# Equal temperatures in the noise limit of a microbolometer

A thermal pixel of absorptivity $\varepsilon$, area $A$ and total thermal conductance $G$ has the detectivity

$$D^*=\varepsilon\sqrt{\frac{A}{4kT^2G}}$$

when temperature fluctuations are its sole noise. If it exchanges heat solely by radiation through one face, and pixel and scene share the temperature $T$, then $G=4\varepsilon\sigma AT^3$ and

$$D_0^*=\sqrt{\frac{\varepsilon}{16k\sigma T^5}} .$$

For $\varepsilon=1$ and $T=$ 300 K this is 1.81 × 10¹⁰ cm $\sqrt{\mathrm{Hz}}$/W. The assumption examined here is the equality of the two temperatures. Electrical bias breaks it by heating the pixel above the scene.

**Conventions and premises.** Spectral densities are one-sided, for frequencies $f\ge 0$. $D^*=\sqrt A/\mathrm{NEP}$, where NEP is the incident signal power, per root hertz, that equals the noise. The absorptivity is the same at all frequencies, angles and temperatures. The scene is a blackbody filling the hemisphere in front of the pixel, and rays describe the exchange. The bias power is constant and free of noise, and readout noise is left out.

## Where the assumption enters

Let $C$ be the heat capacity and $\theta$ the deviation of the pixel temperature from its mean. With a fluctuating heat flow $p$ into the pixel,

$$C\frac{d\theta}{dt}=-G\theta+p .$$

If $p$ has the white spectral density $S_P$, integration over frequency gives

$$\langle\theta^2\rangle=\int_0^\infty\frac{S_P\,df}{G^2+(2\pi fC)^2}=\frac{S_P}{4GC}.$$

In thermal equilibrium $\langle\theta^2\rangle=kT^2/C$, so $S_P=4kT^2G$. Incident signal power enters the heat balance multiplied by $\varepsilon$, hence $\mathrm{NEP}=\sqrt{S_P}/\varepsilon$, which yields the first formula.

The equilibrium variance is the step that needs equal temperatures. Let the scene have temperature $T_s=T-\delta$, with $\delta\ge0$. The pixel stays at $T$ if the bias supplies

$$P_b=\varepsilon\sigma A\,(T^4-T_s^4).$$

The radiative conductance is the derivative of the emitted power with respect to the pixel temperature. It remains $G_r=4\varepsilon\sigma AT^3$, whatever $T_s$ is. Putting this $G_r$ into $4kT^2G$ would therefore show no correction at all. The noise has to be calculated from the radiation itself.

## Noise between two temperatures

Divide the radiation into wave packets. Face area $A$ meets $2\pi A\nu^2\,d\nu/c^2$ packets per second in the optical frequency interval $d\nu$, both polarisations included. A packet from the scene has operator $a$ and mean occupation $n_s=1/(e^{h\nu/kT_s}-1)$. The thermal emission of the pixel is described by an independent operator $b$ with occupation $n=1/(e^{h\nu/kT}-1)$. The outgoing packet is

$$c_{\rm out}=\sqrt{1-\varepsilon}\,a+\sqrt{\varepsilon}\,b .$$

The net number of photons absorbed is

$$N=a^\dagger a-c_{\rm out}^\dagger c_{\rm out}
=\varepsilon(a^\dagger a-b^\dagger b)-\sqrt{\varepsilon(1-\varepsilon)}\,(a^\dagger b+b^\dagger a).$$

For independent thermal states the two parts of $N$ are uncorrelated. The variance is

$$\begin{aligned}
\mathrm{Var}\,N={}&\varepsilon^2[n_s(1+n_s)+n(1+n)]\\
&+\varepsilon(1-\varepsilon)[n_s(1+n)+n(1+n_s)]\\
={}&\varepsilon[n_s(1+n_s)+n(1+n)]-\varepsilon(1-\varepsilon)(n_s-n)^2 .
\end{aligned}$$

Each photon carries $h\nu$. At signal frequencies far below $kT/h$ and $kT_s/h$, the heat-flow noise is twice the variance of energy per unit time:

$$S_P=2\int_0^\infty\frac{2\pi A\nu^2}{c^2}(h\nu)^2\,\mathrm{Var}\,N\,d\nu .$$

The identity $n(1+n)=(kT^2/h\nu)\,\partial n/\partial T$ turns the integral over $n(1+n)$ into a derivative of the blackbody flux:

$$\int_0^\infty\frac{2\pi\nu^2}{c^2}(h\nu)^2n(1+n)\,d\nu
=kT^2\frac{d(\sigma T^4)}{dT}=4k\sigma T^5 .$$

The scene term gives $4k\sigma T_s^5$ in the same way. Write $S_P=16\varepsilon k\sigma AT^5\,u$. With $x=h\nu/kT$,

$$u=\frac{1+(T_s/T)^5}{2}-(1-\varepsilon)\frac{15}{8\pi^4}\int_0^\infty x^4(n_s-n)^2\,dx .$$

At $T_s=T$ this gives $u=1$ and restores $S_P=4kT^2G_r$.

## The first correction

The last term of $u$ starts at order $\delta^2$, because $n_s-n$ starts at order $\delta$. To first order,

$$u\simeq1-\frac{5\delta}{2T}.$$

Since $D^*=D_0^*/\sqrt u$,

$$\boxed{\frac{D^*}{D_0^*}\simeq1+\frac{5\delta}{4T}}$$

A colder scene sends less noise to the pixel, so $D^*$ rises. The absorptivity drops out of the relative correction at this order.

## Size for a vanadium oxide pixel

Take a model vanadium oxide pixel of 17 µm pitch at 300 K, whose absorbing area is assumed to be the full pitch squared. The assumed absorptivity is 0.8 and the assumed scene temperature is 280 K. The temperature difference is then $\delta=$ 20 K, and the bias power that maintains it is 25.6 nW.

For radiative exchange alone, the equal-temperature formula gives $D_0^*=$ 1.62 × 10¹⁰ cm $\sqrt{\mathrm{Hz}}$/W. The first correction is +8.33 %. The complete expression for $u$ gives +8.21 %, or $D^*=$ 1.75 × 10¹⁰ cm $\sqrt{\mathrm{Hz}}$/W. The term with $(n_s-n)^2$ lowers $u$ by 1.2 × 10⁻⁴.

## What the support legs change

Now add legs of conductance $G_l$ to a substrate that is also at $T$. No mean heat flows through them, so the same bias power holds the pixel at $T$. Their equilibrium noise is $4kT^2G_l$, independent of the radiation noise. Thus

$$S_P=4kT^2(G_l+uG_r),$$

and the detectivity relative to its equal-temperature value is

$$\frac{D^*(T_s)}{D^*(T)}=\sqrt{\frac{G_l+G_r}{G_l+uG_r}}
\simeq1+\frac{G_r}{G_l+G_r}\,\frac{5\delta}{4T}.$$

The radiative share of the conductance scales the first correction. In the model pixel $G_r=$ 1.42 nW/K. With an assumed leg conductance of 5 nW/K, the radiative share is 22.1 %.

The increase in detectivity over its equal-temperature value is plotted against the scene temperature $T_s$, for the pixel of 17 µm pitch held at 300 K with $\varepsilon=$ 0.8, by radiation alone and with legs of 5 nW/K. In both cases the first-order line runs above the complete result, and the gap widens as the scene gets colder. The legs reduce the increase at every scene temperature below that of the pixel.

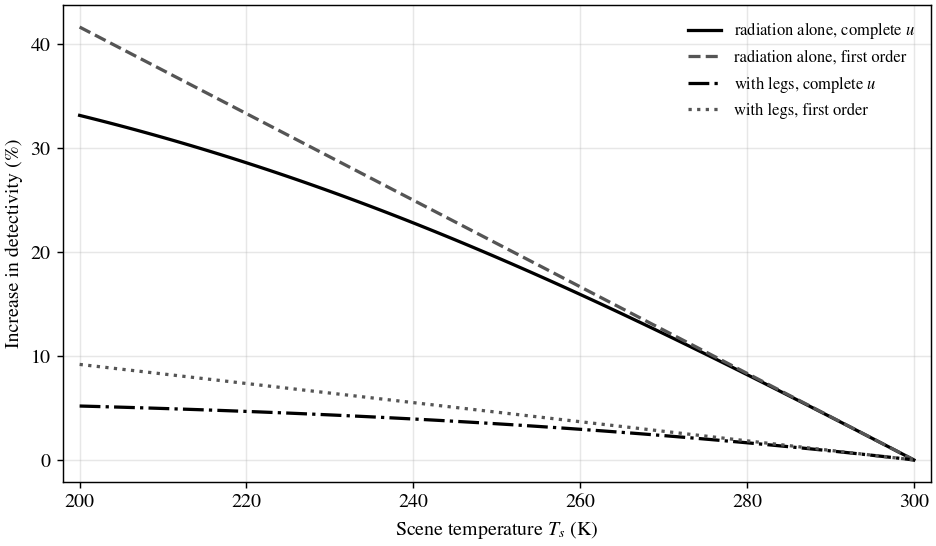

| Quantity | Radiation alone | With legs |
|---|---:|---:|
| $D^*$ at equal temperatures (cm $\sqrt{\mathrm{Hz}}$/W) | 1.62 × 10¹⁰ | 7.62 × 10⁹ |
| First correction (%) | 8.33 | 1.84 |
| Correction from complete $u$ (%) | 8.21 | 1.65 |

To apply the correction to a pixel design, find the pixel and scene temperatures first, then the radiative share of $G$. Their combination $5\delta G_r/[4T(G_l+G_r)]$ is the first-order fractional change in detectivity, provided that the substrate and pixel have the same temperature and the other premises above hold.